Closed Baker–Campbell–Hausdorff formula for su(2)

Statement

Angular momentum is measured in units of ħ. The components of J are finite Hermitian matrices which, for any real vectors u and v, satisfy

[u·J, v·J] = i (u×v)·J.  (1)

For a real angle a and a unit vector n, write R(a, n) = exp(−i a n·J). In a product the right factor acts first. With C₁ = cos(a/2), S₁ = sin(a/2), C₂ = cos(b/2) and S₂ = sin(b/2),

R(a, n₁) R(b, n₂) = R(c, n),  (2)

where

q₀ ≡ cos(c/2) = C₁C₂ − (n₁·n₂) S₁S₂,  (3)

q ≡ n sin(c/2) = S₁C₂ n₁ + C₁S₂ n₂ + S₁S₂ n₁×n₂.  (4)

The formula holds in every multiplet j = 0, 1/2, 1, …, with the same c and n.

Equations (3) and (4) are compatible. With d = n₁·n₂ and |n₁×n₂|² = 1 − d², the terms in d and d² cancel from q₀² + |q|², which leaves (C₁² + S₁²)(C₂² + S₂²) = 1. Equation (3) therefore fixes c in the interval 0 ≤ c ≤ 2π, and (4) fixes n when q ≠ 0. When q = 0 the axis is arbitrary, and the product is 1 for q₀ = 1 and (−1)^(2j) for q₀ = −1.

For small a and b, (4) gives c n = a n₁ + b n₂ + (ab/2) n₁×n₂ through second order. By (1) these are the terms X + Y + [X, Y]/2 of the Baker–Campbell–Hausdorff series for X = −i a n₁·J and Y = −i b n₂·J.

First derivation: Pauli matrices and symmetric products

Step 1. Spin 1/2. Here J = σ/2, and the Pauli matrices obey

(u·σ)(v·σ) = u·v + i (u×v)·σ.

In particular (n·σ)² = 1. The even and odd terms of the exponential series then sum separately to

D(a, n) ≡ exp(−i a n·σ/2) = cos(a/2) − i sin(a/2) n·σ.  (5)

Multiplying two such matrices gives

D(a, n₁) D(b, n₂) = C₁C₂ − i (S₁C₂ n₁ + C₁S₂ n₂)·σ − S₁S₂ (n₁·σ)(n₂·σ)

= C₁C₂ − (n₁·n₂) S₁S₂ − i (S₁C₂ n₁ + C₁S₂ n₂ + S₁S₂ n₁×n₂)·σ.

This is q₀ − i q·σ, which equals D(c, n) by (5). Thus (2) holds for j = 1/2.

Step 2. Several spins. For j ≥ 1/2 take K = 2j spins 1/2 with total spin T = (σ₁ + … + σ_K)/2, which satisfies (1). Operators on different spins commute, so

exp(−i a n·T) = D(a, n) ⊗ … ⊗ D(a, n),

with K factors. Tensor products multiply factor by factor, and Step 1 applies to each factor with the same c and n. Hence (2) holds with T in place of J.

Step 3. Restriction to one multiplet. T commutes with every permutation of the spins, so it maps the totally symmetric subspace into itself. This subspace has one basis state for each number k = 0, …, K of up spins, and its dimension is 2j + 1. The state with all spins up has Tz = j and is annihilated by the raising operator. It therefore generates a multiplet j of 2j + 1 states, which fills the subspace.

By the ladder-operator construction, any two multiplets with the same j are unitarily equivalent, and a unitary transformation preserves (2). The formula thus holds for every j ≥ 1/2. For j = 0 it reads 1 = 1. Finally, D(2π, n) = −1 for every n, so the K factors give R(2π, n) = (−1)^(2j).

Second derivation: a differential equation from the commutators

Step 1. Rotation of a component of J. The matrix F(s) = R(s, n) (v·J) R(s, n)⁻¹ obeys dF/ds = −i [n·J, F]. By (1), the solution is F = v(s)·J with dv(s)/ds = n×v(s) and v(0) = v, that is,

v(s) = (n·v) n + [v − (n·v) n] cos s + (n×v) sin s.  (6)

This is the right-handed rotation of v through s about n.

Step 2. Derivative of the exponential. Let c and n depend smoothly on a parameter, and let a prime denote the derivative with respect to it. For a matrix X, Duhamel's formula states

(exp X)′ exp(−X) = ∫₀¹ exp(λX) X′ exp(−λX) dλ.

Take X = −i c n·J, so that X′ = −i (c′n + c n′)·J. By (6), the integrand contains the vector c′n + c n′ rotated through λc about n. Since n·n′ = 0, the rotated vector is c′n + c n′ cos λc + c (n×n′) sin λc. Integration over λ gives

R(c, n)′ = −i (ω·J) R(c, n), with ω = c′n + n′ sin c + (n×n′)(1 − cos c).  (7)

Step 3. Periodicity. Hold c = 2π and move n along any path on the unit sphere. Then ω = 0, so Z = R(2π, n) is independent of n. Replacing n by −n gives Z = Z⁻¹, and therefore R(4π, n) = Z² = 1. Also R(−c, −n) = R(c, n).

It follows that all pairs (c, n) with the same q₀ = cos(c/2) and q = n sin(c/2) give the same matrix. R is thus a function on the sphere q₀² + |q|² = 1. It is continuous there, including at q = 0, because R(c, n) tends to 1 as c → 0 and to Z as c → 2π, uniformly in n.

Step 4. Linear equations. From (7), ω·q = c′ sin(c/2) = −2q₀′. Next form q₀ω + ω×q, using (n×n′)×n = n′. The coefficients of the three vectors that occur are

n: c′ cos(c/2),

n′: cos(c/2) sin c + sin(c/2)(1 − cos c) = 2 sin(c/2),

n×n′: cos(c/2)(1 − cos c) − sin(c/2) sin c = 0.

The sum is 2q′. Hence

q₀′ = −(ω·q)/2, q′ = (q₀ω + ω×q)/2.  (8)

The right sides are linear in ω, and their squares add up to |ω|²/4. A given path (q₀, q) therefore satisfies (8) for just one ω at each point.

Step 5. Solution. Take a as the parameter. The product U(a) = R(a, n₁) R(b, n₂) obeys

U′ = −i (n₁·J) U, U(0) = R(b, n₂).

By (7), R(c, n) obeys the same equation if ω = n₁. We therefore solve (8) with ω = n₁ and the initial values q₀ = C₂, q = S₂n₂. These equations conserve q₀² + |q|². Differentiating them once more, with n₁×(n₁×q) = (n₁·q) n₁ − q, gives

q₀″ = −q₀/4, q″ = −q/4.

The initial slopes follow from (8):

q₀′(0) = −(n₁·n₂) S₂/2, q′(0) = (C₂n₁ + S₂ n₁×n₂)/2.

Each component equals its initial value times cos(a/2) plus twice its initial slope times sin(a/2). The results are (3) and (4).

Step 6. Smoothness and uniqueness. The part of q perpendicular to n₁ is S₂[C₁(n₂ − d n₁) + S₁ n₁×n₂]. Its length, |S₂| |n₁×n₂|, is independent of a. If this length is not zero, q never vanishes, so c and n are smooth functions of a and Step 2 applies. Then U and R(c, n) solve the same linear differential equation with the same initial value, and they are equal for all a.

The remaining cases, S₂ = 0 or n₁×n₂ = 0, are limits of the case just treated. Both sides of (2) are continuous in b and n₂, the right side by Step 3, so (2) holds in these cases too.

What each route assumes

The first route uses the product rule of the Pauli matrices, which contains their anticommutators as well as their commutators. To pass to higher j it uses the classification of multiplets, which rests on (1) and on the Hermiticity of J. It involves no differentiation and needs no separate treatment of q = 0. Since finite Hermitian matrices obeying (1) decompose into a direct sum of multiplets, it also covers a total angular momentum with several values of j.

The second route uses (1), Duhamel's formula and the uniqueness theorem for linear differential equations. Finite dimension ensures that the exponentials exist and are smooth. Hermiticity, irreducibility and the spectrum of J are not used, so this route proves (2) for any three finite matrices that obey (1). It also yields a condition on the spectrum: R(4π, n) = 1 requires exp(−4πi m) = 1 for each eigenvalue m of n·J, so that 2m is an integer.

Both routes take real angles, real unit axes and exponents linear in J. Neither restricts the size of a or b or relies on the convergence of the Baker–Campbell–Hausdorff series.

Application: pulse errors in a CPMG train

Model the electron spin of a phosphorus donor in silicon as a spin 1/2 in the frame rotating with the drive. Assume no relaxation and a constant detuning Δ, which includes any static hyperfine shift, so that the Hamiltonian between pulses is ħΔJz. Assume that each pulse is an instantaneous rotation about y through θ = π + ε, with the same error ε in every pulse and |ε| < π. One cycle consists of a delay τ, a pulse and a second delay τ. With φ = Δτ its propagator is R(φ, ẑ) R(θ, ŷ) R(φ, ẑ).

By (3) and (4), the two factors on the right combine to

q₀ = cos(θ/2) cos(φ/2),

q = (sin(θ/2) sin(φ/2), sin(θ/2) cos(φ/2), cos(θ/2) sin(φ/2)).

A second use of the formula, with R(φ, ẑ) on the left, gives the whole cycle:

cos(c/2) = −sin(ε/2) cos φ, n sin(c/2) = (0, cos(ε/2), −sin(ε/2) sin φ).  (9)

Hence c = π + δ, where sin(δ/2) = sin(ε/2) cos φ and |δ| < π.

N cycles give R(Nc, n), which by (6) rotates the mean spin ⟨J⟩ through Nc about n. Let ⟨J⟩ start along a unit vector e, and let M be its final component along e divided by its initial length. Then M = (n·e)² + [1 − (n·e)²] cos Nc. For a start along x (the Carr–Purcell train) and a start along y (the Carr–Purcell–Meiboom–Gill, or CPMG, train), (9) gives

Mx = (−1)^N cos Nδ, My = 1 − w (1 − cos Nc),  (10)

where w is the square of the z component of n:

w = sin²(ε/2) sin²φ / [1 − sin²(ε/2) cos²φ].

The denominator is at least sin²φ, so w ≤ sin²(ε/2). Therefore My ≥ 1 − 2 sin²(ε/2) = cos ε for every N and every detuning. In Mx the error accumulates as the angle Nδ, whereas in My it stays bounded.

For the assumed values ε = 0.05 rad and φ = 0.8 rad, the model gives δ = 0.0348 rad and w = 3.22 × 10⁻⁴, and the echoes are:

N = 8: Mx = 0.961, 1 − My = 1.24 × 10⁻⁵

N = 16: Mx = 0.849, 1 − My = 4.87 × 10⁻⁵

N = 32: Mx = 0.440, 1 − My = 1.80 × 10⁻⁴

N = 64: Mx = -0.612, 1 − My = 5.18 × 10⁻⁴

In the Carr–Purcell train the accumulated angle Nδ reaches π/2, where cos Nδ vanishes, after about 45 pulses. In the CPMG train the loss 1 − My does not exceed 1 − cos ε = 0.00125, whatever the number of pulses.

Equation (10) reduces for even N to 1 − Mx = 1 − cos Nδ and 1 − My = w (1 − cos Nδ), and these losses are plotted as continuous curves for ε = 0.05 rad and φ = 0.8 rad. On the logarithmic axis they have the same shape, with the CPMG loss lower by the factor w. Near N = 90 the Carr–Purcell echo is inverted, while the CPMG loss peaks at only 2w = 6.4 × 10⁻⁴, below the bound 1 − cos ε.

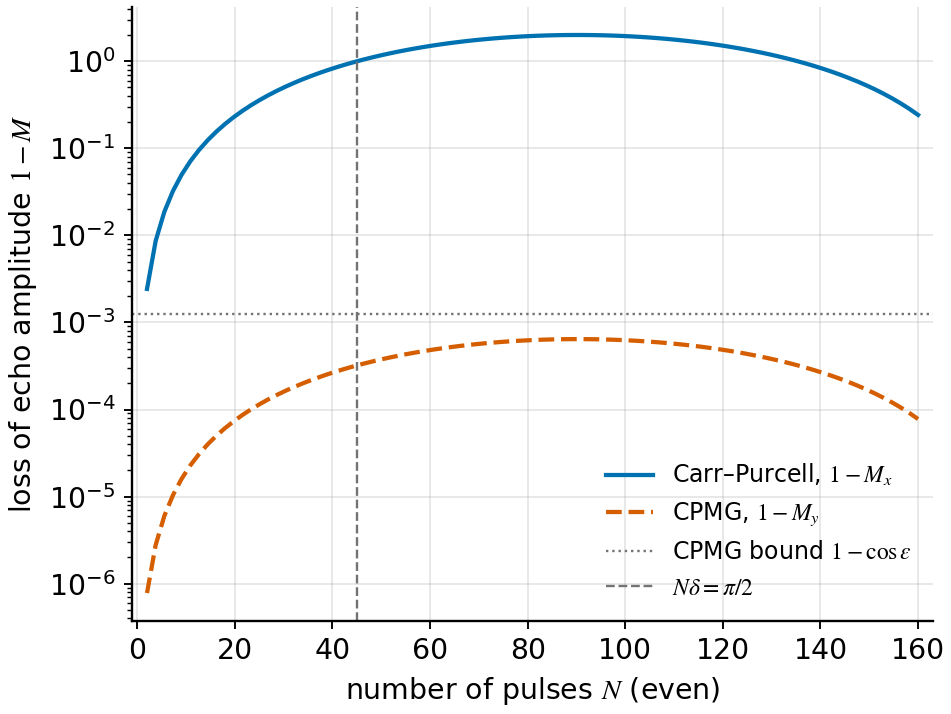

